\section*{Can a channel electron gain more energy than the drain voltage supplies?}

\subsection*{Question}

I am estimating electron heating at the drain end of a model n-channel silicon transistor with an HfO$_2$ gate stack. The drain supply is $V_D=2.5$ V. I use the lucky-electron factor
\begin{equation}
P_\infty=\exp\left(-\frac{\phi}{q\lambda E_m}\right),
\label{uniform}
\end{equation}
where $\phi$ is the energy needed, $\lambda$ the mean free path and $E_m$ the peak field. It gives a nonzero chance even when $\phi/q$ exceeds the supply voltage, which cannot be right for an electron that starts from rest.

My model has these data, all assumed except the supply voltage and its reduction in part 3:
\begin{itemize}
\item The series resistances outside the channel drop $V_R=0.5$ V. The channel drops the rest.
\item The magnitude of the channel field is $E(y)=E_m\exp(y/l)$ for $y\le 0$, with the drain at $y=0$ and $l=40$ nm. I let the channel extend to $y\to-\infty$.
\item The mean free path is $\lambda=8$ nm, independent of energy and position. Each collision leaves the electron with zero kinetic energy.
\item The stack is HfO$_2$ on an oxide interlayer, with flat bands. Measured from the silicon conduction band edge, the HfO$_2$ band edge lies at $\phi_1=1.5$ eV and the interlayer band edge at $\phi_2=3$ eV.
\end{itemize}

\begin{enumerate}
\item What is the chance that an electron arrives at the drain with kinetic energy of at least $\phi_1$? What is it for $\phi_2$?
\item How far off is equation (\ref{uniform}) in each case?
\item By what factor does the chance for $\phi_1$ fall if the supply is lowered by 0.2 V, with $V_R$, $l$ and $\lambda$ unchanged?
\end{enumerate}

I am asking about the energy condition alone, not about the later turn towards the gate or the passage through the stack.

\subsection*{Answer}

Equation (\ref{uniform}) assumes that the field keeps its peak value over the whole free flight. Your field decays away from the drain, so the voltage available to the electron is finite. Putting the actual field into the same argument removes the paradox.

\textbf{The voltage budget.} Take $q>0$ as the elementary charge, so that the electron has charge $-q$ and is pushed towards the drain. The total channel drop is
\begin{equation}
V_B=\int_{-\infty}^{0}E_m e^{y/l}\,dy=lE_m .
\end{equation}
Here $V_B=V_D-V_R=2$ V, and therefore
\begin{equation}
E_m=\frac{V_B}{l}=\frac{2\ \mathrm{V}}{40\ \mathrm{nm}}=0.0500\ \mathrm{V/nm}.
\end{equation}

\textbf{The flight that is needed.} Let the last collision before the drain occur at $y=-s$. The electron restarts there from rest and reaches the drain with kinetic energy
\begin{equation}
W(s)=q\int_{-s}^{0}E_m e^{y/l}\,dy=qlE_m\left(1-e^{-s/l}\right).
\label{gain}
\end{equation}
This grows with $s$ but stays below $qlE_m=qV_B$. For $0<\phi<qlE_m$, setting $W(s)=\phi$ gives the shortest sufficient flight,
\begin{equation}
s_\phi=-l\ln\left(1-\frac{\phi}{qlE_m}\right).
\label{distance}
\end{equation}
For $\phi\ge qlE_m$ no finite flight suffices.

\textbf{The chance of that flight.} A collision occurs in each element $ds$ with probability $ds/\lambda$, independently of the other elements. The chance $S(s)$ of no collision over the last distance $s$ therefore obeys $dS/ds=-S/\lambda$ with $S(0)=1$, so $S(s)=e^{-s/\lambda}$. The electron arrives with at least $\phi$ precisely when its last $s_\phi$ is free of collisions. Inserting (\ref{distance}) gives
\begin{equation}
P(\phi)=e^{-s_\phi/\lambda}=\left(1-\frac{\phi}{qlE_m}\right)^{l/\lambda},\qquad 0<\phi<qlE_m,
\label{result}
\end{equation}
and $P(\phi)=0$ for $\phi\ge qlE_m$.

\textbf{Link to your formula.} Let $l\to\infty$ with $E_m$, $\lambda$ and $\phi$ fixed. Since $\ln(1-x)=-x+O(x^2)$,
\begin{equation}
\frac{l}{\lambda}\ln\left(1-\frac{\phi}{qlE_m}\right)\to-\frac{\phi}{q\lambda E_m},
\end{equation}
which is equation (\ref{uniform}). At finite $l$ your formula is too high. For $0<x<1$,
\begin{equation}
\ln(1-x)=-\int_0^x\frac{dt}{1-t}<-x ,
\end{equation}
so $P<P_\infty$ below the budget, and above it $P=0<P_\infty$.

\textbf{Part 1.} For the HfO$_2$ band edge,
\begin{equation}
\frac{\phi_1}{qV_B}=\frac{1.5\ \mathrm{eV}}{2\ \mathrm{eV}}=0.750,\qquad
\frac{l}{\lambda}=\frac{40\ \mathrm{nm}}{8\ \mathrm{nm}}=5.0.
\end{equation}
The last flight must be at least $s_\phi=55.5$ nm long, and
\begin{equation}
P(\phi_1)=(1-0.750)^{5.0}=0.0977\,\%.
\end{equation}
For the interlayer band edge, $\phi_2=3$ eV exceeds $qV_B=2$ eV, so $P(\phi_2)=0$. In this model, electrons can arrive with an energy above the HfO$_2$ band edge, but none arrives with an energy above the interlayer band edge.

\textbf{Part 2.} The voltage gained per mean free path at the peak field is $\lambda E_m=0.400$ V. Equation (\ref{uniform}) then gives
\begin{equation}
P_\infty(\phi_1)=\exp\left(-\frac{1.5\ \mathrm{eV}}{0.400\ \mathrm{eV}}\right)=2.35\,\%,
\end{equation}
which is too high by a factor of 24.1. For the interlayer it gives $P_\infty(\phi_2)=0.0553\,\%$ where the answer is zero. The reason is visible in the flight length it presumes, $\phi_2/(qE_m)=60$ nm at full peak field. That flight would need a drop of 3 V, and the channel has 2 V.

\textbf{Part 3.} The lower supply leaves a channel drop of $V_B'=1.80$ V. With $lE_m=V_B'$ in (\ref{result}),
\begin{equation}
P'(\phi_1)=\left(1-\frac{1.5\ \mathrm{eV}}{1.80\ \mathrm{eV}}\right)^{5.0}=0.0129\,\%.
\end{equation}
The chance falls by a factor of 7.59. Equation (\ref{uniform}), with its peak field rescaled to $V_B'/l$, predicts a factor of 1.52.

The logarithmic slope explains the difference. At fixed $l$ and $\lambda$,
\begin{equation}
\frac{d\ln P}{dV_B}=\frac{l}{\lambda}\,\frac{\phi}{V_B\,(qV_B-\phi)},\qquad
\frac{d\ln P_\infty}{dV_B}=\frac{l}{\lambda}\,\frac{\phi}{qV_B^2}.
\end{equation}
Their ratio is $1/[1-\phi/(qV_B)]$, which diverges as the budget falls towards $\phi/q$. At the original supply and for $\phi_1$, the slopes are 7.50 V$^{-1}$ and 1.88 V$^{-1}$.

The plot below shows $P(\phi_1)$ and $P_\infty(\phi_1)$ against the supply voltage, with $\phi_1=1.5$ eV, $V_R=0.5$ V, $l=40$ nm and $\lambda=8$ nm held fixed. As the supply is lowered, $P$ falls ever more steeply and drops further below $P_\infty$, which changes much less. The vertical lines mark the two supplies compared here, 2.5 V and 2.3 V.

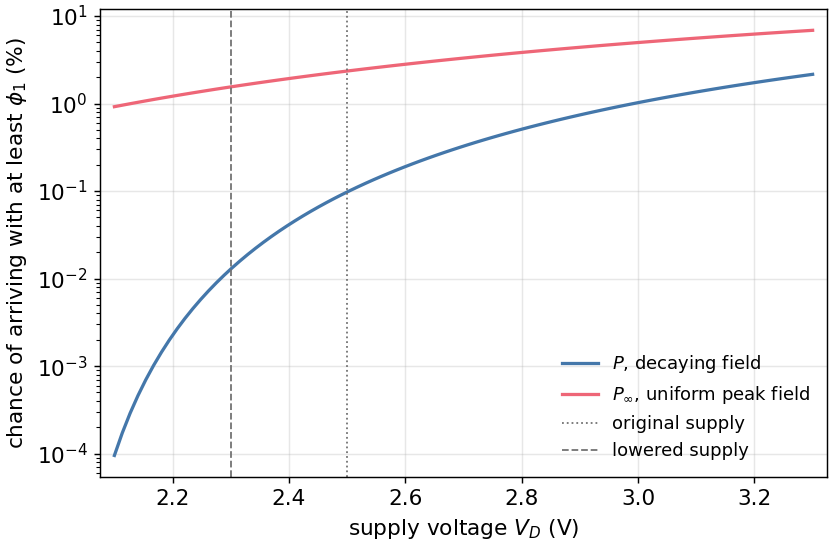

\textbf{A check by the mean energy.} For a nonnegative energy, the mean is the integral of the chance of exceeding each value. With $x=\phi/(qlE_m)$, equation (\ref{result}) gives
\begin{equation}
\langle W\rangle=qlE_m\int_0^1(1-x)^{l/\lambda}\,dx=qlE_m\,\frac{\lambda}{l+\lambda}.
\end{equation}
Averaging (\ref{gain}) directly over the length of the last flight gives the same:
\begin{equation}
\langle W\rangle=\int_0^\infty qlE_m\left(1-e^{-s/l}\right)\frac{e^{-s/\lambda}}{\lambda}\,ds
=qlE_m\left(1-\frac{l}{l+\lambda}\right)=qlE_m\,\frac{\lambda}{l+\lambda}.
\end{equation}
For your data this is 0.333 eV, so an electron that reaches $\phi_1$ has at least 4.50 times the mean arrival energy.

\textbf{Summary for your model.} The chance is 0.0977\,\% for the HfO$_2$ band edge and zero for the interlayer band edge. Lowering the supply by 0.2 V divides the first by 7.59.